Force theorem for roughness scattering: limits and scaling

1. Premises and the theorem

Electrons fill z > 0 beside an infinite barrier at z = 0 and occupy one subband, with real normalised envelope ψ(z), constant mass mz normal to the wall and m∥ along it. V(z) is the Hartree potential energy, e > 0, and εs is the absolute permittivity of the semiconductor. Ninv and Ndep are the sheet densities of channel electrons and of ionised acceptors. The acceptors are first taken to lie deeper than the channel.

Let the wall move to z = δ(r), where r is the in-plane position and V(z) stays fixed in space. The potential created by the displaced charge itself is left out of this bare matrix element. With u = z − δ(r), the wall is flat again and the potential becomes V(u) + δV′(u) to first order. The in-plane kinetic energy gains first-order terms that all contain one derivative ∂/∂u. Their intrasubband elements vanish, because ∫ψψ′du = 0 for a bound real ψ that is zero at the wall. The matrix element for in-plane momentum transfer ħq is therefore δ_q G, with G = ⟨V′⟩ and δ_q the Fourier component of δ.

To express G at the wall, multiply the Schrödinger equation by ψ′ and integrate over z > 0. Since ψ vanishes at both ends, this gives

(ħ²/2mz) ψ′(0)² = ⟨V′⟩ = G.

Gauss's law, with zero field below the depletion layer, gives

V′(z) = (e²/εs)[Ndep + Ninv P(z)], P(z) = ∫_z^∞ ψ² dz′.

Because P′ = −ψ², the average of P is ∫ψ²P dz = 1/2. Hence

G = e²Neff/εs, Neff = Ndep + Ninv/2.

The effective field is Feff = G/e. In the Born approximation the scattering rate contains G². At fixed in-plane momentum, in-plane mass, roughness spectrum and screening, the mobility μ thus varies as Feff⁻².

2. Dimensional analysis

The subband problem contains ħ²/mz, e²/εs, Ndep and Ninv. With energy and length as independent dimensions, these four quantities form two dimensionless groups:

x = Ninv/(2Ndep), η = ħ²εs Neff^(1/2)/(mz e²).

Dimensions alone allow G = (e²Neff/εs) g(x, η). The force theorem fixes g = 1.

The natural length is ℓ = [ħ²εs/(2mz e²Neff)]^(1/3). Put z = ℓt and ψ = ℓ^(−1/2)φ(t). In units of Gℓ, the potential v obeys

v′(t) = [1 + 2xP(t)]/(1 + x).

The scaled equation contains x but not η. The theorem becomes φ′(0)² = 1 for every x, and the mean depth has the form z̄ = ℓf(x). For x → 0 the potential is linear and φ is an Airy function with first zero −α, where α = 2.338. The virial theorem then gives f(0) = 2α/3 = 1.559.

3. Depletion charge against channel charge

Hold the in-plane factors fixed and let μd be the mobility for x → 0 at the same Ndep. Then

μ/μd = (1 + x)⁻².

Small x: μ/μd = 1 − 2x + … = 1 − Ninv/Ndep + …
The depletion field sets a plateau.

Large x: μ/μd = x⁻²(1 − 2/x + …) = (2Ndep/Ninv)²(1 − 4Ndep/Ninv + …)
The channel's own charge sets the field.

The leading forms 1 and x⁻² meet at x = 1, or Ninv = 2Ndep. There μ/μd = 1/4. The local exponent d ln μ/d ln Ninv = −2x/(1 + x) runs from 0 to −2 and equals −1 at the crossover.

How gradually does the mobility pass from the depletion plateau to the fall set by the channel's own charge? The plot shows μ/μd against x at fixed Ndep and fixed in-plane factors, together with the two leading forms joined at x = 1. The full result bends smoothly below them, and the ratio to the leading forms is smallest at the crossover, where it is 1/4.

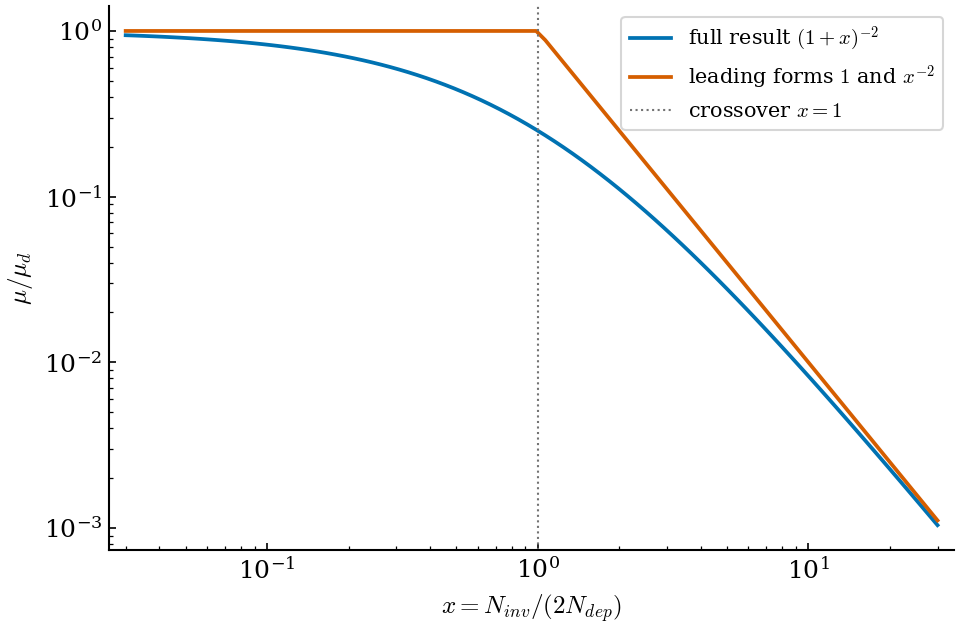

4. Normal mass and layer width

At fixed sheet densities, mz cancels from G. A heavier mass shortens ℓ as mz^(−1/3) and raises ψ′(0)² in proportion to mz, which offsets the prefactor 1/mz.

An estimate of z̄ follows from the trial function ψ = (b³/2)^(1/2) z exp(−bz/2), for which z̄ = 3/b. Its kinetic energy is ħ²b²/(8mz). The depletion energy is 3e²Ndep/(εs b), and the mean potential energy from the channel charge is 33e²Ninv/(16εs b). The last term enters the total energy per electron with a factor 1/2, since it counts each pair twice. Minimisation gives

b³ = 12mz e²(Ndep + 11Ninv/32)/(ħ²εs).

For x → 0 this yields z̄/ℓ = 3/6^(1/3) = 1.651, against the Airy value 1.559.

The wall derivative of the trial function is a poor route to G. It gives ħ²b³/(4mz), which exceeds e²Neff/εs by the factor

3(1 + 11x/16)/(1 + x).

This factor falls from 3 at small x to 33/16 at large x. The variation of b enforces the virial relation, but not the balance of forces. Averaging V′ over the same trial density gives e²Neff/εs, because the step ⟨P⟩ = 1/2 holds for any normalised density.

The width enters G when the acceptors extend through the channel. For uniform acceptor density NA and depletion depth W = Ndep/NA, the depletion part of V′ is e²NA(W − z)/εs. If ψ lies within W, then

G = (e²/εs)(Neff − NA z̄).

With c = NA z̄/Neff, the mobility is multiplied by (1 − c)⁻² = 1 + 2c + … At fixed densities c varies as mz^(−1/3), so the correction vanishes for large mz. For small mz the expansion ends when z̄ approaches W.

5. In-plane momentum and roughness length

Take an isotropic parabolic subband at zero temperature, with spin degeneracy two and no valley degeneracy. The Fermi wave number is k = (2πNinv)^(1/2). Let the roughness have the correlation function Δ²exp(−r²/Λ²), whose Fourier transform is πΔ²Λ²exp(−q²Λ²/4). For scattering angle 2u, q = 2k sin u. The golden rule with transport weight 1 − cos 2u gives

1/τ = π m∥ G²Δ²Λ² J/ħ³, μ = eτ/m∥,
J(a, s) = (1/π)∫₀^π du 2 sin²u exp(−2a sin²u)/(1 + s/sin u)²,
a = k²Λ²/2 = πNinvΛ².

Here s measures screening and is defined in the next section. The roughness height Δ enters as μ ∝ Δ⁻² throughout this first-order theory. Without screening the integral is

J(a, 0) = exp(−a)[I₀(a) − I₁(a)],

with I₀ and I₁ modified Bessel functions. Its limits are

small a: J = 1 − 3a/2 + …
large a: J = [1 + 3/(8a) + …]/[2(2π)^(1/2) a^(3/2)].

At fixed k, μ therefore varies as Λ⁻² for short correlation lengths and as Λ for long ones. The leading forms of J meet at a = (8π)^(−1/3) = 0.341, or Ninv = (8π)^(−1/3)/(πΛ²).

6. Screening and permittivity

Let the surroundings have the permittivity εs on both sides of the channel, with no nearby gate. A channel of zero thickness has the static dielectric function 1 + qs/q for q ≤ 2k, where

qs = m∥e²/(2πεsħ²), s = qs/(2k).

For a → 0 the limits are

small s: J = 1 − 8s/π + …
large s: J = 3/(4s²) − 64/(15πs³) + …

The leading forms meet at s = √3/2. Weak screening gives μ ∝ εs² through G. Under strong screening the rate contains G/s = 4πħ²kNeff/m∥, so εs cancels from the leading mobility at fixed densities.

A channel of finite thickness replaces qs by qsH(q), where H is the average of exp(−q|z − z′|) over the densities ψ²(z) and ψ²(z′). Since 0 < H ≤ 1, the mobility lies between the values for J(a, 0) and J(a, s).

When Ninv changes at fixed Ndep, k and s change too. Since a ∝ Ninv and s ∝ Ninv^(−1/2), the sheet model gives

d ln μ/d ln Ninv = −2x/(1 + x) + ⟨2a sin²u − s/(s + sin u)⟩_J,

where the average uses the integrand of J as weight. Three limits follow:

x ≪ 1, a ≪ 1, s ≫ 1: μ ∝ Ninv⁻¹
x ≪ 1, a ≪ 1, s ≪ 1: μ constant
x ≫ 1, a ≫ 1, s = 0: μ ∝ Ninv^(−1/2)

In the last case, the loss of large-angle scattering removes 3/2 from the exponent −2 set by the field.

7. Numbers for an InGaAs-like channel

The channel holds Ninv = 2 × 10¹² cm⁻². The model assumes Ndep = 1.5 × 10¹² cm⁻², NA = 2 × 10¹⁷ cm⁻³, relative permittivity 14, and mz = m∥ = 0.05 free-electron masses. It also assumes Δ = 0.5 nm and Λ = 2 nm. All results below belong to this model.

Field and width
Neff = 2.50 × 10¹² cm⁻²
G = 32.3 meV/nm
Feff = 0.323 MV/cm
x = 0.667
trial mean depth z̄ = 4.95 nm
depletion depth W = 75 nm

The field crossover lies at Ninv = 3.00 × 10¹² cm⁻², above the stated density. At fixed in-plane factors the local exponent is −0.800. The trial wall derivative would overstate G by a factor 2.62.

The one-subband premise can be tested in the potential of the trial density,

V = (e²/(εs b)){Ndep t + Ninv[3 − exp(−t)(3 + 2t + t²/2)]}, t = bz.

Its two lowest levels are 135 meV apart. The Fermi energy above the lowest level is 95.8 meV, which is smaller, so one subband is occupied at zero temperature.

Acceptors within the channel give c = 0.0396. They raise the mobility by 8.42 percent at fixed in-plane factors. With the other parameters fixed, the trial depth extrapolates to W at mz = 1.44 × 10⁻⁵ free-electron masses.

In-plane factors
k = 0.354 nm⁻¹
a = 0.251
s = 0.190
J(a, 0) = 0.692
J(a, s) = 0.448

The roughness-length crossover is at 2.72 × 10¹² cm⁻², above the stated density. The sheet-screening crossover, from the limits at a → 0, is at 9.67 × 10¹⁰ cm⁻², below it.

With G = e²Neff/εs, the roughness-limited mobility is 1.56 × 10⁴ cm²/(V s) without screening and 2.40 × 10⁴ cm²/(V s) with sheet screening. The corresponding local exponents at fixed Ndep, now including the changes of k and s, are −0.440 and −0.615. They differ from the fixed-momentum exponent because the density changes J as well as the effective field.